Current action that brings a model copper line to its melting point in a 10 ns pulse

Problem

I take a straight interconnect of width w = 1 μm, thickness d = 0.5 μm and length L = 100 μm. It is at T₀ = 300 K when a current source starts to drive it at t = 0. The line is a model of a copper line, with atoms of mass m = 63.55 amu and these assumed round parameters:

mass density ρ = 9000 kg/m³
resistivity at T₀, r₀ = 2.0 × 10⁻⁸ Ω·m
temperature coefficient referred to T₀, α = 0.004 K⁻¹
melting point Tₘ = 1400 K

All results below belong to this model. My premises are that the current density j and the temperature T are uniform in the line, that its dimensions and density stay fixed, and that its resistivity is r(T) = r₀[1 + α(T − T₀)] from T₀ to Tₘ. The specific heat has the Dulong–Petit value c = 3k_B/m, with k_B the Boltzmann constant, except in part (e). No heat leaves the line, except in part (f). I call a pulse critical when it just brings the solid to Tₘ, so no latent heat enters.

(a) Derive the value of the current action S = ∫ j² dt at which the line reaches Tₘ.
(b) Find the critical current density and current for a rectangular pulse of length tₚ = 10 ns.
(c) Find the final temperature, the voltage and the deposited energy for a rectangular pulse of I = 1 A and the same length.
(d) Find the critical peak current of a pulse that decays exponentially with time constant tₚ.
(e) Repeat (b) with the Debye specific heat, using the compiled Debye temperature of copper, Θ = 343 K (listed by Wikipedia, temperature not stated).
(f) Repeat (b) with a linear heat loss of assumed cooling time τ = 100 ns.

Solution

(a) The melting action

The Joule power per unit volume is j²r. With no heat loss all of it raises the temperature:

ρc dT/dt = j² r₀[1 + α(T − T₀)].  (1)

I divide by the resistivity, which leaves the temperature on one side and the current on the other, and integrate from the start of the pulse:

S(t) = ∫ j² dt′ (from 0 to t) = ∫ ρc dT′/r(T′) (from T₀ to T).  (2)

With x = α(T − T₀) the right side becomes ρc/(r₀α) times the integral of dx/(1 + x), so

S = S₀ ln[1 + α(T − T₀)],  S₀ = ρc/(r₀α).  (3)

Setting T = Tₘ gives the melting action

Sₘ = [ρc/(r₀α)] ln[1 + α(Tₘ − T₀)].  (4)

Neither the waveform nor the dimensions of the line appear in Sₘ. For the numbers I need

c = 3k_B/m = 393 J/(kg·K),
ρc = 3.53 × 10⁶ J/(m³·K),
r₀α = 8.00 × 10⁻¹¹ Ω·m/K.

The quotient of the last two has the unit J/(Ω·m⁴), which is A²·s/m⁴ because 1 J = 1 A²·Ω·s. Thus S₀ = 4.42 × 10¹⁶ A²·s/m⁴. At the melting point xₘ = α(Tₘ − T₀) = 4.40, and ln(1 + xₘ) = 1.69, so

Sₘ = 7.45 × 10¹⁶ A²·s/m⁴.

(b) Rectangular pulse

A constant current density gives S = j²tₚ. The critical value is therefore

j_c = √(Sₘ/tₚ).  (5)

It scales as tₚ^(−1/2): a pulse four times as long needs half the current density. Here

j_c = √[(7.45 × 10¹⁶ A²·s/m⁴)/(1.0 × 10⁻⁸ s)] = 2.73 × 10¹² A/m²,

or 2.73 × 10⁸ A/cm². With the cross-section wd = 5.00 × 10⁻¹³ m², the critical current is I_c = j_c wd = 1.36 A.

(c) A pulse below the critical current

The current I = 1 A gives j = I/(wd) = 2.00 × 10¹² A/m² and a final action S = j²tₚ = 4.00 × 10¹⁶ A²·s/m⁴. This is a fraction 0.537 of Sₘ, so the line stays below Tₘ. Inverting (3), I get

T = T₀ + [exp(S/S₀) − 1]/α,  r = r₀ exp(S/S₀).  (6)

At the end of the pulse S/S₀ = 0.906, and

T = 300 K + (2.47 − 1)/(0.004 K⁻¹) = 669 K.

During the pulse S/S₀ = t/t_h, with the heating time t_h = S₀/j² = 11.0 ns. The resistance grows as R₀ exp(t/t_h) from R₀ = r₀L/(wd) = 4 Ω. The voltage thus rises from IR₀ = 4 V to 9.90 V.

The electrical energy delivered is the time integral of I²R₀ exp(t/t_h):

E = I²R₀t_h[exp(tₚ/t_h) − 1] = 65.1 nJ.

Since I²R₀t_h = ρc·wdL/α, equation (6) turns this into ρc·wdL·(T − T₀), the heat stored in the line. The energy balance closes.

(d) Exponential pulse

For a waveform j(t) = ĵ g(t/tₚ), with peak ĵ and shape function g, the total action is κĵ²tₚ, where κ = ∫ g(z)² dz over the whole pulse and z = t/tₚ. The critical peak is

ĵ_c = √[Sₘ/(κtₚ)].  (7)

The tₚ^(−1/2) law therefore holds for any fixed shape with finite κ. For g = exp(−z), z ≥ 0, I find κ = 1/2. The critical peak current is √2 I_c = 1.93 A, and with it the temperature approaches Tₘ as the current dies away.

(e) Debye specific heat

The separation leading to (2) still works when c depends on T. In the Debye model, with Θ held constant, the specific heat is (3k_B/m) f(Θ/T), where

f(y) = (3/y³) ∫ u⁴ du/[4 sinh²(u/2)] (from 0 to y).

Because sinh(u/2) > u/2 for u > 0, the integrand is less than u², so f < 1 and the melting action must fall below (4). The factor is f = 0.938 at T₀ and 0.997 at Tₘ. Equation (2) now reads

S_D = S₀ ∫ α f(Θ/T) dT/[1 + α(T − T₀)] (from T₀ to Tₘ).

Numerical integration gives S_D = 7.29 × 10¹⁶ A²·s/m⁴. With this in place of Sₘ in (5), the critical current density is 2.70 × 10¹² A/m², lower than in (b) by 1.0 %. S_D contains no pulse length, so the tₚ^(−1/2) law is unchanged.

(f) Heat loss

I return to constant c and subtract a lost power per unit volume q ≥ 0 from the right side of (1), keeping T uniform. Dividing by r and integrating up to the moment when T reaches Tₘ gives

S = Sₘ + ∫ (q/r) dt ≥ Sₘ.  (8)

Under these premises the adiabatic action is a lower bound on the action needed to reach the melting point.

For the linear loss I set q = ρc(T − T₀)/τ. With s = j²tₚ/S₀ and b = tₚ/τ, the heat balance for a rectangular pulse becomes

dx/dz = s(1 + x) − bx,  x(0) = 0.

Its solution for s ≠ b is x = s{exp[(s − b)z] − 1}/(s − b). The pulse is critical when x = xₘ at z = 1:

s[exp(s − b) − 1]/(s − b) = xₘ.  (9)

The left side equals s times the integral of exp[(s − b)z] over z from 0 to 1. It rises with s and falls with b, so there is a single root, and that root grows with b. At b = 0 it is s = ln(1 + xₘ), which recovers (4). At fixed τ the critical action s S₀ thus grows with the pulse length, and the tₚ^(−1/2) law is the limit tₚ/τ → 0.

Solving (9) for s at each pulse length, with τ = 100 ns and the material parameters fixed, gives the critical current density plotted here beside the adiabatic result (5). The two curves nearly coincide for tₚ ≪ τ and separate as tₚ approaches τ. For long pulses the curve with loss levels off at 6.0 × 10¹¹ A/m², where the loss just balances the Joule heating at Tₘ, while the adiabatic curve keeps falling as tₚ^(−1/2).

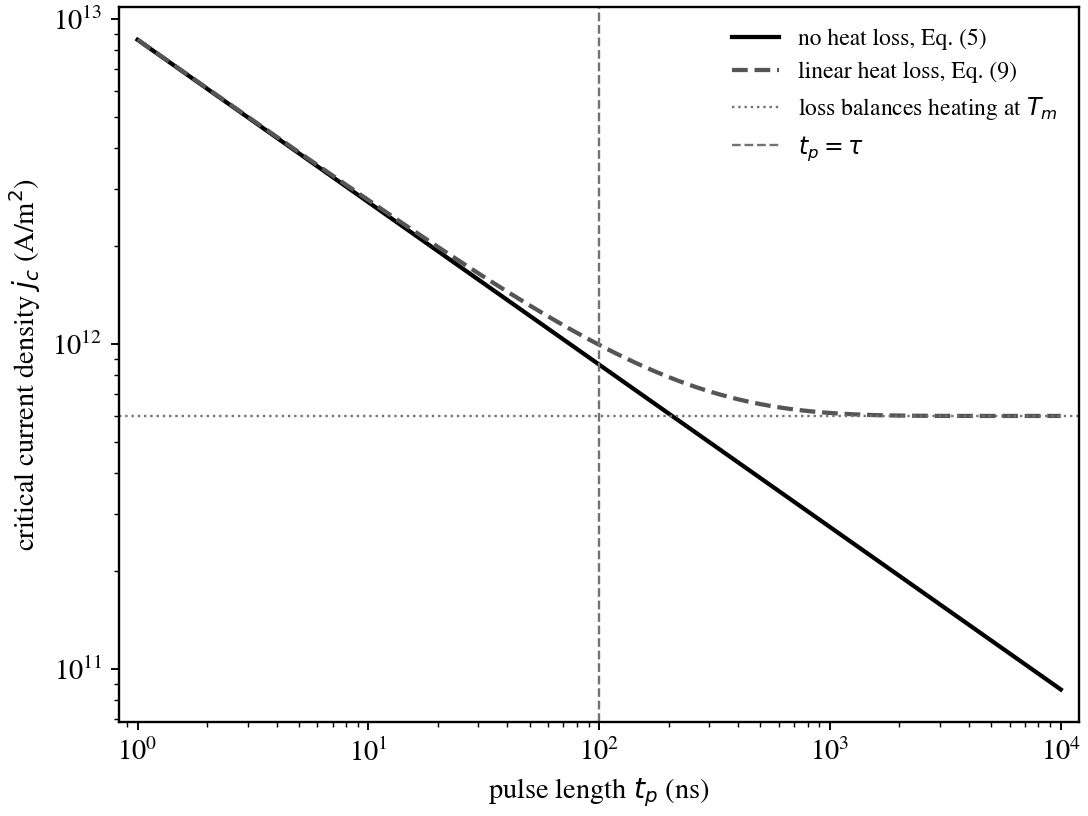

For b = 0.10 the root is s = 1.74, against 1.69 without loss. The critical current density is

j_c = √(sS₀/tₚ) = 2.77 × 10¹² A/m²,

and the critical current is 1.39 A, which is 1.5 % above the adiabatic value of 1.36 A.